\section*{The channel and the claim}

I treat the channel under a nitride charge-trap layer as a flat conducting sheet. Charge held at random places in the nitride shifts the threshold from point to point, and I write the local threshold as $V_T(\mathbf r)$. The channel is n-type, so a higher threshold means a lower conductance at fixed gate voltage $V_G$. In subthreshold each point has the sheet conductance
\begin{equation}
g(\mathbf r)=g_0\exp\!\left[\frac{V_G-V_T(\mathbf r)}{V_s}\right],\qquad V_s=\frac{m k_BT}{q}. \label{local}
\end{equation}
Here $q$ is the elementary charge, $m$ is the subthreshold factor, and $g_0$, $m$ and $T$ are the same everywhere. The drain bias is small enough for the current to be linear in it, so $g$ does not depend on the current.

I split the threshold into its mean and a random part, and define a reference conductance from the mean:
\begin{equation}
V_T=\bar V+u,\qquad \langle u\rangle=0,\qquad g_*=g_0\exp\!\left[\frac{V_G-\bar V}{V_s}\right]. \label{split}
\end{equation}
Then $g=g_*e^{-u/V_s}$, and averaging the logarithm gives $\langle\ln g\rangle=\ln g_*$.

The symmetry I need concerns the whole random pattern. For any finite set of points, the values of $u$ at those points have the same joint distribution as the values of $-u$. A Gaussian field of zero mean satisfies this, because its covariance fixes its law and a change of sign leaves the covariance unchanged.

Let $G$ be the effective sheet conductance of a large channel, and let its threshold $V_{\rm eff}$ be defined by $G=g_0\exp[(V_G-V_{\rm eff})/V_s]$. The claim is that, for an isotropic channel with this symmetry,
\begin{equation}
G=g_*=\exp\langle\ln g\rangle,\qquad V_{\rm eff}=\bar V. \label{claim}
\end{equation}

Half coverage is a special case. Let the threshold be $V_0$ on half of the area and $V_0+D$ on the other half, with a pattern whose covered and bare parts can be exchanged without changing its statistics. Then $\bar V=V_0+D/2$ and $u=\pm D/2$. The exchange is the map $u\to-u$, so \eqref{claim} gives a threshold shift of $D/2$.

\section*{First derivation: turning the fields}

I work with the field $\mathbf E=-\nabla\varphi$, where $\varphi$ is the potential that drives the current, and with the sheet current density $\mathbf J$. In the steady state
\begin{equation}
\mathbf J=g\,\mathbf E,\qquad \nabla\!\cdot\mathbf J=0,\qquad \partial_xE_y-\partial_yE_x=0. \label{field}
\end{equation}
Angle brackets now denote an average over a large area, which for a statistically homogeneous and ergodic pattern equals the ensemble average. The effective conductance is defined by $\langle\mathbf J\rangle=G\langle\mathbf E\rangle$. Isotropy makes $G$ a number and not a tensor.

Let $\mathsf R$ turn a vector by a quarter turn, $\mathsf R(a_x,a_y)=(-a_y,a_x)$. Direct differentiation gives
\begin{equation}
\nabla\!\cdot(\mathsf R\mathbf a)=-(\partial_xa_y-\partial_ya_x),\qquad
\partial_x(\mathsf R\mathbf a)_y-\partial_y(\mathsf R\mathbf a)_x=\nabla\!\cdot\mathbf a. \label{turn}
\end{equation}
The turn therefore makes a curl-free field divergence-free, and a divergence-free field curl-free. This lets me exchange the roles of field and current. I define
\begin{equation}
\mathbf E'=\frac{1}{g_*}\mathsf R\mathbf J,\qquad \mathbf J'=g_*\mathsf R\mathbf E. \label{dualfields}
\end{equation}
By \eqref{turn}, $\mathbf E'$ has no curl and $\mathbf J'$ has no divergence. The two are proportional at each point, since $\mathbf E=\mathbf J/g$:
\begin{equation}
\mathbf J'=\frac{g_*}{g}\,\mathsf R\mathbf J=g'\,\mathbf E',\qquad g'=\frac{g_*^2}{g}. \label{dualmedium}
\end{equation}
So the primed pair solves the conduction problem in a second channel whose local conductance is $g'$. The dissipated power per area is the same in both channels, because $g'|\mathbf E'|^2=|\mathbf J|^2/g=g|\mathbf E|^2$. A solution of finite power thus goes over into a solution of finite power.

Next I average \eqref{dualfields}. The turn is a constant linear map and commutes with the average:
\begin{equation}
\langle\mathbf J'\rangle=g_*\mathsf R\langle\mathbf E\rangle
=\frac{g_*}{G}\mathsf R\langle\mathbf J\rangle=\frac{g_*^2}{G}\langle\mathbf E'\rangle. \label{avg}
\end{equation}
The factor in front of $\langle\mathbf E'\rangle$ is the effective conductance of the second channel. With $G[g]$ for the effective conductance that belongs to a pattern $g$, I have
\begin{equation}
G[g]\;G[g_*^2/g]=g_*^2. \label{recip}
\end{equation}
The symmetry of $u$ has not been used up to this point.

It enters now. From $g=g_*e^{-u/V_s}$ it follows that $g'=g_*e^{+u/V_s}$. The second channel is the first one with $u$ replaced by $-u$, and by premise the two patterns have the same statistics. The effective conductance of a large ergodic channel depends on the statistics and not on the single pattern, so $G[g']=G[g]$. Equation \eqref{recip} becomes $G^2=g_*^2$. Conductances are positive, hence $G=g_*$, which is \eqref{claim}.

The argument holds at each gate voltage for which \eqref{local} holds at all points. Since $\bar V$ does not depend on $V_G$, I may differentiate:
\begin{equation}
\frac{d\ln G}{dV_G}=\frac{1}{V_s}. \label{slope}
\end{equation}
In this model the disorder changes neither the threshold of the large channel nor its subthreshold slope.

\subsection*{A landscape with explicit fields}

I check the result on a periodic landscape, $u=U(\cos kx+\cos ky)$. A shift by half a period along both axes turns $u$ into $-u$, and a quarter turn leaves $u$ unchanged. With $w=U/V_s$, the field
\begin{equation}
\mathbf E=\bigl(e^{w\cos kx},\,0\bigr)\quad\text{gives}\quad
\mathbf J=g_*\bigl(e^{-w\cos ky},\,0\bigr). \label{cosfield}
\end{equation}
The field depends on $x$ alone and points along $x$, so it has no curl. The current depends on $y$ alone and points along $x$, so it has no divergence. Both conditions in \eqref{field} are met, and
\begin{equation}
\frac{G}{g_*}=\frac{\langle e^{-w\cos ky}\rangle}{\langle e^{w\cos kx}\rangle}=1. \label{cosG}
\end{equation}
The two averages agree because a shift by half a period changes the sign of the cosine.

\section*{Second derivation: counting trees}

In this derivation I use no differential equation and turn no field. I replace the channel by a finite network of conductors, write its conductance as a ratio of two sums over trees, and compare the terms of these sums with those of the dual network.

\subsection*{The network}

I take a square grid with $n+1$ rows and $n$ inner columns of nodes. At the left end all rows meet in the source node $s$, and at the right end they meet in the drain node $t$. Each row has $n+1$ horizontal bonds. Vertical bonds join neighbouring nodes of each inner column. Bond $e$ has the conductance
\begin{equation}
c_e=g_*e^{-x_e},\qquad x_e=u_e/V_s, \label{bond}
\end{equation}
where $u_e$ is the random part of the threshold at the midpoint of the bond. Let $K$ be the conductance between $s$ and $t$. If all bonds have the same conductance $c$, the vertical bonds carry no current. Then $n+1$ rows, each of conductance $c/(n+1)$, act in parallel, and $K=c$. So $K$ is normalised as a sheet conductance.

\subsection*{Conductance as a ratio of tree sums}

Let $\mathcal T$ be the sum, over all spanning trees of the network, of the product of the conductances in the tree. Let $\mathcal F$ be the same sum over all spanning forests that consist of two trees, one containing $s$ and the other $t$.

I ground $t$ and feed a unit current into $s$. The node voltages $\mathbf v$ obey $\Lambda\mathbf v=\mathbf i$. Here $\Lambda$ is the conductance matrix without the row and column of $t$, and $\mathbf i$ has a single entry 1 at $s$. Cramer's rule gives
\begin{equation}
\frac1K=v_s=\frac{\det\Lambda_{\hat s}}{\det\Lambda}, \label{cramer}
\end{equation}
where $\Lambda_{\hat s}$ also lacks the row and column of $s$. By Kirchhoff's matrix-tree theorem $\det\Lambda=\mathcal T$. The matrix $\Lambda_{\hat s}$ belongs to the network in which $s$ and $t$ are merged and grounded. The spanning trees of that merged network are the two-tree forests of the original one, so $\det\Lambda_{\hat s}=\mathcal F$. Therefore
\begin{equation}
K=\mathcal T/\mathcal F. \label{TF}
\end{equation}

\subsection*{The dual network}

I add an outer bond $e_0$ that joins $s$ and $t$ around the network, and draw everything in the plane without crossings. Each face becomes a node of the dual network, and each bond $e$ becomes a dual bond $e^*$ that joins the faces on its two sides. The faces on the two sides of $e_0$ are the terminals $s^*$ and $t^*$. After this construction I remove $e_0$ and $e_0^*$.

I need one lemma. Let $A$ be a spanning tree of the network with $e_0$, and let $A^*$ be the set of dual bonds that cross the bonds outside $A$. Then $A^*$ is a spanning tree of the dual network with $e_0^*$.

The proof has two steps. First, a closed loop in $A^*$ would separate some nodes from others, and no bond of $A$ would cross it. This contradicts the fact that $A$ connects all nodes, so $A^*$ has no loop. Second, for $N$ nodes, $B$ bonds and $f$ faces, Euler's formula reads $N-B+f=2$. The tree $A$ has $N-1$ bonds, so $A^*$ has $B-N+1=f-1$ bonds. A set of $f-1$ bonds without a loop on $f$ nodes is a spanning tree. Interchanging the two networks gives the inverse map, so the correspondence is one to one.

I sort the trees by whether they contain $e_0$. If $A$ does not contain it, $A$ is a spanning tree of the original network. Then $A^*$ contains $e_0^*$, and its removal leaves a two-tree forest that separates $s^*$ from $t^*$. If $A$ contains $e_0$, its removal leaves a two-tree forest of the original network, and $A^*$ is a spanning tree of the dual network without $e_0^*$.

I give the dual bonds the conductances $c_e^*=g_*^2/c_e$, and let $P$ be the product of all $c_e^*$ with $e\neq e_0$. The product of $c_e^*$ over the bonds outside a set equals $P$ times the product of $c_e/g_*^2$ over the bonds in the set. A spanning tree has $N-1$ bonds and a two-tree forest has $N-2$, so
\begin{equation}
\mathcal F^*=P\,g_*^{-2(N-1)}\,\mathcal T,\qquad
\mathcal T^*=P\,g_*^{-2(N-2)}\,\mathcal F. \label{dualsums}
\end{equation}
Dividing the second equation by the first and using \eqref{TF} for both networks, I obtain
\begin{equation}
K^*=\frac{\mathcal T^*}{\mathcal F^*}=g_*^2\,\frac{\mathcal F}{\mathcal T}=\frac{g_*^2}{K}. \label{KK}
\end{equation}

\subsection*{Symmetry of the cell threshold}

The dual network has $n+1$ columns and $n$ inner rows of nodes, with its terminals at the top and the bottom. A quarter turn maps it onto the original network. Its bonds have conductances $g_*e^{+x_e}$. So $K^*$ is the conductance of the original network after the thresholds have been carried along by the quarter turn and the signs of all $x_e$ have been reversed. By premise this operation does not change the joint law of the $x_e$. Equation \eqref{KK} then states that $\ln(K/g_*)$ and $-\ln(K/g_*)$ have the same distribution.

The mean of this logarithm is finite whenever the mean of $\max_e|x_e|$ is. Raising a bond conductance cannot lower $K$, by Rayleigh's monotonicity law. Comparison with uniform networks then gives $|\ln(K/g_*)|\le\max_e|x_e|$. For finitely many Gaussian $x_e$ the bound has a finite mean. With the cell threshold $V_c$ defined by $K=g_0\exp[(V_G-V_c)/V_s]$, I conclude that
\begin{equation}
\langle\ln K\rangle=\ln g_*,\qquad \langle V_c\rangle=\bar V, \label{finite}
\end{equation}
where the brackets denote the average over cells. This holds for each size $n$.

For a large channel I assume that $K$ tends in probability to a fixed value $G$ as $n$ grows. Then $\ln(K/g_*)$ tends to $\ell=\ln(G/g_*)$, and its negative tends to $-\ell$. Since both have the same distribution at each $n$, $\ell=-\ell=0$. This gives $G=g_*$, which is \eqref{claim}.

\subsection*{The smallest cell}

For $n=1$ the network is a bridge with two inner nodes $a$ and $b$. I number the bonds $sa$, $at$, $sb$, $bt$, $ab$ from 1 to 5. The sums are
\begin{equation}
\begin{aligned}
\mathcal T&=c_1c_2(c_3+c_4)+c_3c_4(c_1+c_2)+c_5(c_1+c_3)(c_2+c_4),\\
\mathcal F&=(c_1+c_2)(c_3+c_4)+c_5(c_1+c_2+c_3+c_4).
\end{aligned} \label{bridge}
\end{equation}
I let each bond be bare or covered with equal probability, independently of the others, with an assumed shift $D$ of 200 mV. The values of $V_s$ are those of the next section. The average of $V_c-V_0$ over the $2^5$ coverings is 100 mV, which is $D/2$.

\section*{Numbers for the nitride cell}

The temperature is 300 K and the standard deviation $\sigma$ of the Gaussian threshold disorder is 50 mV. I use an assumed subthreshold factor $m=$ 1.5, so the values below are those of the model. They are
\begin{equation}
V_s=38.8\ \text{mV},\qquad \sigma/V_s=1.29. \label{numbers}
\end{equation}
For an isotropic pattern the threshold of the large channel is $\bar V$, whatever the value of $\sigma$.

Two striped patterns with the same Gaussian distribution show what isotropy does. If the stripes run along the current, they conduct in parallel and $G=\langle g\rangle$. If they run across it, they conduct in series and $G=1/\langle1/g\rangle$. The Gaussian average $\langle e^{\pm u/V_s}\rangle=e^{\sigma^2/2V_s^2}$ gives
\begin{equation}
V_{\parallel}=\bar V-\frac{\sigma^2}{2V_s},\qquad
V_{\perp}=\bar V+\frac{\sigma^2}{2V_s}. \label{stripes}
\end{equation}
The displacement $\sigma^2/2V_s$ is 32.2 mV. Using the average conductance for the isotropic cell would therefore place its threshold too low by this amount, and would overstate its conductance by a factor of 2.30.

\section*{What each route assumes}

Both routes assume the local law \eqref{local} with common $g_0$, $m$ and $T$, linear conduction, and a flat channel. Flatness enters the first route through the quarter turn, which exchanges curl and divergence in the plane. It enters the second through the drawing without crossings, which defines the dual network.

The first route assumes a continuous sheet with a homogeneous and ergodic pattern, for which $\langle g\rangle$ and $\langle1/g\rangle$ are finite. Gaussian disorder meets the last condition, since both averages equal $g_*^{\pm1}e^{\sigma^2/2V_s^2}$. The route further assumes that the effective conductance is a single number, and that $u$ and $-u$ have the same joint law.

The second route assumes a network of bonds with square outline. It needs the joint law of the $x_e$ to be unchanged by the quarter turn combined with the change of sign. Independent bonds with a common symmetric distribution satisfy this. For \eqref{finite} it needs neither a large channel nor ergodicity. For the statement about $G$ it adds the premise that $K$ settles to a fixed value with growing size.

Symmetry of the distribution at a single point is not enough for either route. I show this with a half-covered pattern in which the covered parts are islands. A disk of unit radius has a core of conductance $g_2$ that fills half its area, so the core radius $a$ obeys $a^2=1/2$. The surrounding shell has conductance $g_1$. In a uniform applied field the potential is $Ar\cos\theta$ in the core and $(Br+C/r)\cos\theta$ in the shell. Continuity of potential and current at $r=a$ requires
\begin{equation}
A=B+2C,\qquad g_2A=g_1(B-2C). \label{core}
\end{equation}
Eliminating $A$ gives $2C=B(g_1-g_2)/(g_1+g_2)$. The disk leaves a uniform field outside undisturbed if the outer medium has the conductance
\begin{equation}
G=g_1\frac{B-C}{B+C}=g_1\,\frac{g_1+3g_2}{3g_1+g_2}. \label{disk}
\end{equation}
I fill the plane with scaled copies of this disk, of all sizes down to zero. Each copy leaves the field outside it undisturbed, so the filled plane has the effective conductance \eqref{disk}.

With covered cores, $g_2=g_1e^{-D/V_s}$, and the threshold shift is
\begin{equation}
V_{\rm eff}-V_0=V_s\ln\frac{3+e^{-D/V_s}}{1+3e^{-D/V_s}}. \label{island}
\end{equation}
For the same $D$ of 200 mV this is 42.0 mV, less than $D/2$. The pattern is isotropic and half covered, but its cores and shells cannot be exchanged. If the shells are covered instead, $g_1$ and $g_2$ change places in \eqref{disk}. The product of the two effective conductances is $g_1g_2$, as \eqref{recip} demands with $g_*^2=g_1g_2$, and the two threshold shifts add up to $D$. Each of them equals $D/2$ when covered and bare parts play the same role.

The plot below shows the threshold shift of the half-covered channel against $D$ for covered cores, covered shells and exchangeable parts, with $V_s$ held at 38.8 mV. The three curves start out together and separate as $D$ grows. With covered cores the shift levels off, while with covered shells it keeps rising and lies as far above $D/2$ as the other lies below.

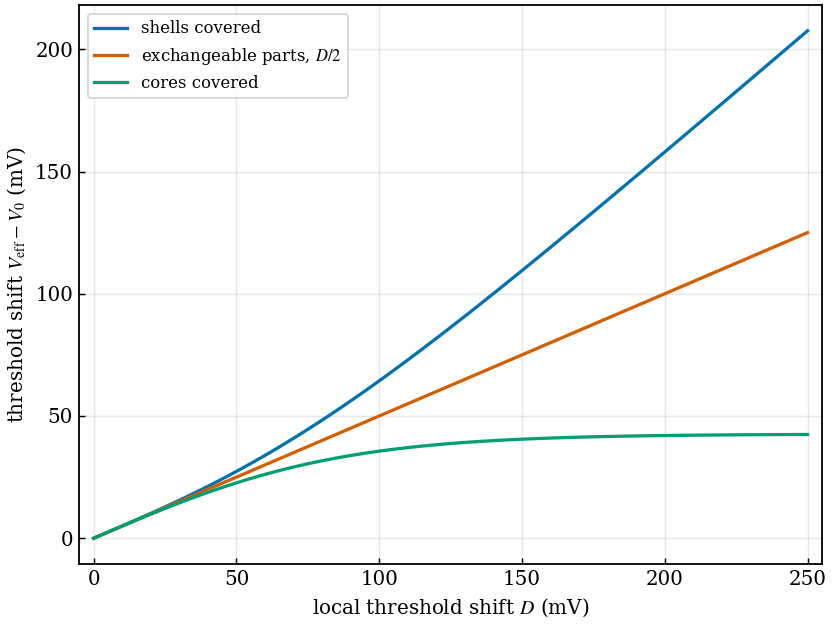

